Two-body bremsstrahlung and the triplet threshold

1. Premises

I use Gaussian units. The elementary charge is e > 0, the electron mass is m, the proton mass is m_p, α = e²/(ħc) and r_e = e²/(mc²). Two particles have charges e₁, e₂ and masses m₁, m₂, with total mass m_t = m₁ + m₂ and reduced mass μ = m₁m₂/m_t. I work in their centre-of-mass frame. Their relative speed is v before and v′ after the emission of one photon of angular frequency ω.

For the radiation I adopt four premises.

(a) The motion is nonrelativistic, β = v/c ≪ 1, and for each pair I keep the leading nonvanishing order in β.

(b) The particles interact through the unscreened potential U = e₁e₂/r. There is no annihilation term, so an electron and a positron scatter as distinguishable particles.

(c) The amplitude is taken to first order in U, under the Born condition |e₁e₂|/(ħv′) ≪ 1. Since v > v′, the condition then holds for v too.

(d) The coupling to the radiation field is taken to first order. No photons are present initially, the particles are unpolarised, and I sum over final spins and polarisations.

The pair threshold in section 6 needs none of these. It rests on relativistic conservation of energy and momentum.

2. The emission operator and the cross section

In the Coulomb gauge and a unit volume the quantised vector potential is

A(r) = Σ c(2πħ/ω)^(1/2) ε [a exp(ik·r) + a† exp(−ik·r)].

The sum runs over wave vectors k = (ω/c)n, with n a unit vector, and over two real unit polarisations ε perpendicular to n. The orbital interaction linear in A is −Σ_j (e_j/(m_j c)) A(r_j)·p̂_j, where a hat marks a momentum operator. The term in a† gives the emission amplitude −(2πħ/ω)^(1/2) J_fi, with

J = Σ_j (e_j/m_j)(ε·p̂_j) exp(−ik·r_j).   (1)

I introduce the centre of mass R, the separation r = r₁ − r₂, and their conjugate momenta P̂ and p̂:

r₁ = R + (m₂/m_t)r,   r₂ = R − (m₁/m_t)r,
p̂₁ = (m₁/m_t)P̂ + p̂,   p̂₂ = (m₂/m_t)P̂ − p̂.

Because ε·k = 0, the operator ε·P̂ commutes with the exponentials, and it gives zero on the initial state. The common factor exp(−ik·R) gives the pair a recoil momentum −ħk. The recoil energy is the fraction ħω/(2m_t c²) of the photon energy. With ħω ≤ μv²/2 and μ ≤ m_t/4 this fraction is at most β²/16, and I drop it by (a). Energy conservation then reads

ħω = μ(v² − v′²)/2 = xE,   E = μv²/2,   x = 1 − y²,   y = v′/v.   (2)

What remains of (1) acts on the relative motion:

J = (ε·p̂)[(e₁/m₁) exp(−i m₂ k·r/m_t) − (e₂/m₂) exp(i m₁ k·r/m_t)].   (3)

Let p and p′ be the initial and final relative momenta, of magnitudes μv and μv′. In Fermi's golden rule I multiply (2π/ħ)(2πħ/ω)|J_fi|² by the number of photon states, ω² dω dΩ_n/(2πc)³, and by the density of final particle states per unit energy, μp′ dΩ′/(2πħ)³. Dividing by the incident flux v gives

ω dσ/dω = [ω²μ²y/(16π⁴ħ³c³)] ∫dΩ′ ∫dΩ_n Σ_ε |J_fi|².   (4)

3. The dipole spectrum

The states i and f are scattering eigenstates of H₀ = p̂²/(2μ) + U whose energies differ by ħω. For an operator O with time derivative dO/dt = (i/ħ)[H₀, O], this means

(dO/dt)_fi = −iω O_fi.   (5)

An operator that commutes with H₀ therefore has no matrix element for emission. If O is a function G(p̂) of the momentum, its commutator with H₀ is [U, G]. That is already of first order in U, so by (c) I evaluate it between plane waves, where it equals U_q[G(p) − G(p′)]. Hence

G_fi = U_q [G(p′) − G(p)]/(ħω),   q = p′ − p,   U_q = 4πe₁e₂ħ²/q².   (6)

Next I need the parameter that governs the expansion of (3). The exponentials shift a momentum by at most ħk. This shift is to be compared with the momentum transfer, whose magnitude obeys

q ≥ μ(v − v′) = 2ħω/(v + v′) ≥ ħω/v.

The accompanying change of kinetic energy, of size ħkv, is to be compared with ħω. Both ratios are at most β, so the expansion in k·r is an expansion in β.

The spin moments couple to the curl of A. For an electron this adds to J a term of size (e/m)ħk, multiplied by a spin operator and an exponential as in (3). With the exponential replaced by 1, the term commutes with H₀ and contributes nothing. Its next order has size (e/m)ħk²|r_fi|, and (5) gives |r_fi| = |p̂_fi|/(μω). Relative to (e/m)|p̂_fi| this is ħω/(μc²) ≤ β²/2. The spin coupling thus drops out of the amplitude through first order in β.

At zeroth order (3) becomes

J = K ε·p̂,   K = e₁/m₁ − e₂/m₂,

and (6) gives J_fi = K U_q (ε·q)/(ħω). The polarisation sum of (ε·q)² is q² − (n·q)², whose integral over n is 8πq²/3. One factor 1/q² is left for the integral over the direction of p′. With u the cosine of the scattering angle,

∫dΩ′/q² = 2π ∫ du/(p² + p′² − 2pp′u) = 2πL/(pp′),

where u runs from −1 to 1 and

L = ln[(v + v′)/(v − v′)] = ln[(1 + y)/(1 − y)].

In (4) the powers of ω cancel, and μ²y/(pp′) = 1/v². The numerical factors combine to (8π/3)(4π)²(2π)/(16π⁴) = 16/3. The dipole spectrum is

ω dσ/dω = (16/3) [(e₁e₂)²/(ħc³v²)] (e₁/m₁ − e₂/m₂)² ln[(v + v′)/(v − v′)].   (7)

I define the energy-weighted cross section κ = ∫ħω dσ as the integral of the Born spectrum over the whole interval 0 < x < 1, so that κ = E ∫(ω dσ/dω) dx. Since 2y − (1 − y²)L has the y-derivative 2yL, the integral of L over x equals 2. Therefore

κ = (16/3) μ(e₁e₂)²K²/(ħc³).   (8)

4. Three pairs compared

For an electron and a proton, K = −(e/m)(1 + m/m_p) and μ = m/(1 + m/m_p). Using αr_e² = e⁶/(ħm²c⁵), I obtain

ω dσ_ep/dω = (16/3) αr_e² (1 + m/m_p)² L/β²,
κ_ep = (16/3) αr_e² mc² (1 + m/m_p).   (9)

For an electron and a positron, K = −2e/m and μ = m/2, so

ω dσ/dω = (64/3) αr_e² L/β²,   κ = (32/3) αr_e² mc².   (10)

At equal v and equal v′, the spectrum (10) is 4/(1 + m/m_p)² = 3.996 times the spectrum (9). This ratio becomes 4 for an infinitely heavy proton. By (2), equal v and v′ means equal fractions x of the end-point energy, and the end points differ because the reduced masses do. At equal v and equal ω the two logarithms have different arguments. The electron–positron spectrum ends at (1 + m/m_p)/2 times the electron–proton end point, so the ratio of the energy-weighted cross sections is 2/(1 + m/m_p) = 1.999.

For two electrons K = 0, and (7) vanishes. The reason shows in the dipole moment,

e₁r₁ + e₂r₂ = (e₁ + e₂)R + μK r.

When the charge-to-mass ratios are equal, the dipole moment follows the centre of mass, which the mutual force does not accelerate. To find the size of the electron–electron spectrum I have to take (3) one order further.

5. The electron–electron spectrum

With e₁ = e₂ = −e and m₁ = m₂ = m, the bracket in (3) is (2ie/m) sin(k·r/2). To first order in k,

J = i(eω/(mc)) (n·r)(ε·p̂).

I split the product into a symmetric and an antisymmetric part:

(n·r)(ε·p̂) = S/2 + (n×ε)·(r×p̂)/2,
S = (n·r)(ε·p̂) + (ε·r)(n·p̂).

The order of the factors does not matter, since n·ε = 0. The antisymmetric part is the magnetic dipole term. It contains the orbital angular momentum, which commutes with H₀, so it drops out by (5). The operator S is μ times the time derivative of (n·r)(ε·r), and is the electric quadrupole term.

The equations of motion dr/dt = p̂/μ and dp̂/dt = e²r/r³ give

dS/dt = (2/μ)(n·p̂)(ε·p̂) + 2e²(n·r)(ε·r)/r³.

For the first term I use (6). I define s = p′ + p and d = q·s, so that d = −2μħω by (2). The difference of (n·p)(ε·p) between the final and initial momenta is [(n·q)(ε·s) + (n·s)(ε·q)]/2. The matrix element of the first term is therefore

−2U_q [(n·q)(ε·s) + (n·s)(ε·q)]/d.

The second term is already of first order in U, so I need its Fourier transform. I write (n·r)(ε·r)/r³ = −(n·∇)(ε·∇)r, where the derivatives act on the distance r. From ∇²r = 2/r, the transform of that distance is −8πħ⁴/q⁴. The matrix element of the second term is then

−4U_q (n·q)(ε·q)/q².

By (5) the two contributions add to −iωS_fi. Since J_fi = ieωS_fi/(2mc),

J_fi = (8πe³ħ²/(mc)) n·W·ε,
W_ij = (1/q²)[(q_i s_j + s_i q_j)/(2d) + q_i q_j/q²].   (11)

The electrons are identical, so I must include the exchange amplitude. It follows from p′ → −p′, which sends q to −s and s to −q. Its tensor W′ is thus W with q and s interchanged. Total spin 0 has weight 1/4 and the tensor W + W′. Total spin 1 has weight 3/4 and the tensor W − W′. To count each final state once, I also halve the integral over Ω′.

For a symmetric tensor X, the polarisation sum of (n·X·ε)² is n·X²·n − (n·X·n)². The direction average of n_i n_j is δ_ij/3, and that of n_i n_j n_k n_l is (δ_ij δ_kl + δ_ik δ_jl + δ_il δ_jk)/15. These give

∫dΩ_n Σ_ε (n·X·ε)² = (4π/5)(X, X),

where I define (X, Y) = tr(XY) − (tr X)(tr Y)/3. The spin average replaces (X, X) by

B = (W, W) + (W′, W′) − (W, W′).

I put a = q² and b = s². Each of the two tensors inside the bracket of (11) has trace 1. The square of the first has trace ab/(2d²) + 1/2, the square of the second has trace 1, and their product has trace 1. The product of q_i q_j/a with s_i s_j/b has trace d²/(ab). Collecting terms,

(W, W) = [ab/(2d²) + 13/6]/a²,
(W′, W′) = [ab/(2d²) + 13/6]/b²,
(W, W′) = [ab/(2d²) + 7/6 + d²/(ab)]/(ab).

I insert these in (4) and use ω²μ² = d²/(4ħ²), which gives

ω dσ_ee/dω = (4/5) αr_e² y ∫d²B du.

The product d²B is dimensionless, so I may measure momenta in units of μv. With t = 1 + y² = 2 − x, I then have a = t − 2yu, b = t + 2yu and d = −x. Because a + b = 2t,

d²B = t(1/a + 1/b) − 3/2 + (13x²/6)(1/a² + 1/b²) − 7x²/(6ab) − x⁴/(ab)².

The integrals over −1 < u < 1 are

∫du/a = ∫du/b = L/y,
∫du/a² = ∫du/b² = 2/x²,
∫du/(ab) = L/(ty),
∫du/(ab)² = 1/(x²t²) + L/(2t³y).

The last two follow from 1/(ab) = (1/a + 1/b)/(2t). Adding the terms, I find

ω dσ_ee/dω = (4/15) αr_e² g(x),
g(x) = y(17 − 3x²/t²) + L[6t − 7x²/(2t) − 3x⁴/(2t³)].   (12)

The factor 1/β² of the dipole spectrum is absent. At equal v and x, the ratio of (12) to (9) is

dσ_ee/dσ_ep = β² g/[20L(1 + m/m_p)²].

The function g/L is continuous, and it tends to 12 as x → 0 and to 8 as x → 1. Electron–electron radiation is therefore quadrupole radiation of relative order β². Its energy-weighted cross section is

κ_ee = C αr_e² E,   C = (4/15) ∫g dx = 7.995,   (13)

where E = mv²/4 and I have integrated over 0 < x < 1 numerically.

The electron–electron spectrum lies far below both dipole spectra across the plot, which shows (9), (10) and (12) against x at β = 0.2. All three fall towards the end point, and the electron–positron curve stays a factor of 3.996 above the electron–proton curve. At a lower speed the two dipole curves would rise as 1/β², while the quadrupole curve would stay where it is.

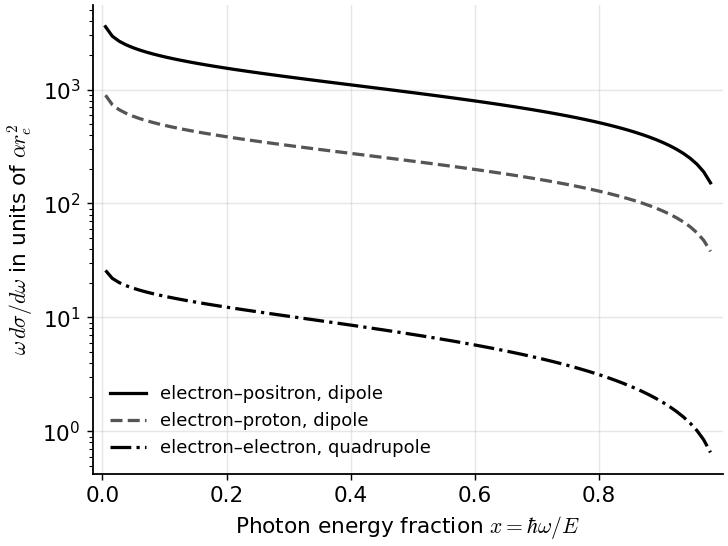

6. The pair threshold

A photon of energy ħω now strikes a particle of mass M and creates an electron–positron pair, the target keeping its rest mass. Let the target have speed V and Lorentz factor γ, and let its velocity make an angle χ with the photon direction. The square of the total energy minus c² times the square of the total momentum is conserved and Lorentz invariant. It equals the squared energy E_cm² in the centre-of-momentum frame. For the initial state,

E_cm² = M²c⁴ + 2ħωMc² γ[1 − (V/c) cos χ].

In that frame the final energy is a sum of three particle energies, each at least the corresponding rest energy. Hence E_cm ≥ (M + 2m)c². Equality is reached with all three particles at rest in that frame, a state that satisfies both conservation laws. Since (M + 2m)² − M² = 4m(M + m), the condition becomes

ħω γ[1 − (V/c) cos χ] ≥ 2mc²(1 + m/M).   (14)

For a target at rest the threshold is

ħω_th = 2mc²(1 + m/M).   (15)

For a proton this is 1.0226 MeV, against 2mc² = 1.0220 MeV. For an electron target the final state is a triplet of two electrons and a positron, and M = m gives

ħω_th = 4mc² = 2.044 MeV.   (16)

Momentum conservation accounts for the doubling. At the triplet threshold the total energy is 5mc² and the total momentum is 4mc, so the three particles move together at 4c/5 with Lorentz factor 5/3. Each has kinetic energy 2mc²/3. Half of the photon energy becomes rest energy, and the other half becomes this common motion.

7. Hydrogen plasma at 10 keV and at 100 keV

I take a fully ionised model plasma with electron and proton densities both equal to N = 1.0 × 10²⁰ m⁻³. Both species have nonrelativistic Maxwell distributions at one temperature T, expressed in energy units, and I write θ = T/(mc²). I count binary electron–proton and electron–electron collisions under premises (a) to (d), and I let every photon escape.

The relative velocity of two Maxwellian particles is Maxwellian with mass μ. Thus z = E/T has the distribution (2/√π) z^(1/2) exp(−z), and v = (2Tz/μ)^(1/2). The integrals of z exp(−z) and z² exp(−z) over positive z are 1 and 2, so

⟨v⟩ = (8T/(πμ))^(1/2),   ⟨vE⟩ = 2T⟨v⟩.

The electron–proton power per unit volume is N²⟨v⟩κ_ep. The electron–electron power is (N²/2)⟨vκ_ee⟩, where the factor 1/2 counts each pair once. From (9) and (13),

P_ep = (16/3)(8θ/π)^(1/2) (1 + m/m_p)^(3/2) N²αr_e² mc³,
P_ee = (4C/√π) θ^(3/2) N²αr_e² mc³.

Their ratio is

P_ee/P_ep = [3C/(8√2)] (1 + m/m_p)^(−3/2) θ = 2.12 θ.   (17)

This compares the leading term of each channel. The sum of the two powers is not a complete expansion to relative order θ, because I dropped terms of relative order β² from the electron–proton spectrum.

For pair creation I compare (16) with T. I also evaluate (14) for a head-on collision, χ = π, with an electron of kinetic energy 3T/2. That electron has γ = 1 + 3θ/2, and the threshold is 4mc²/[γ + (γ² − 1)^(1/2)].

Quantity | T = 10 keV | T = 100 keV
θ | 0.0196 | 0.196
e²/(ħ⟨v⟩), electron–proton | 0.0327 | 0.0103
⟨v²⟩/c² = 6θ, electron–electron | 0.117 | 1.17
P_ep in W/m³ | 1.69 × 10⁴ | 5.36 × 10⁴
P_ee in W/m³ | 703 | 2.22 × 10⁴
P_ee/P_ep | 0.0415 | 0.415
4mc²/T | 204 | 20.4
Head-on triplet threshold in MeV | 1.61 | 0.967

At the higher temperature 6θ exceeds 1, so premise (a) is not met. The powers in that column are the values of the leading-order model, whereas the thresholds do not depend on (a).

Between the two temperatures the model's dipole power grows as T^(1/2), by a factor of 3.16. Its quadrupole power grows as T^(3/2), by a factor of 31.6, and rises from 4.15 to 41.5 percent of the dipole power. The triplet threshold on an electron at rest is 2.044 MeV in both plasmas. For the head-on electron it falls to 1.61 MeV in the cooler plasma, which is above the threshold on a proton at rest, and to 0.967 MeV in the hotter plasma, which is below it.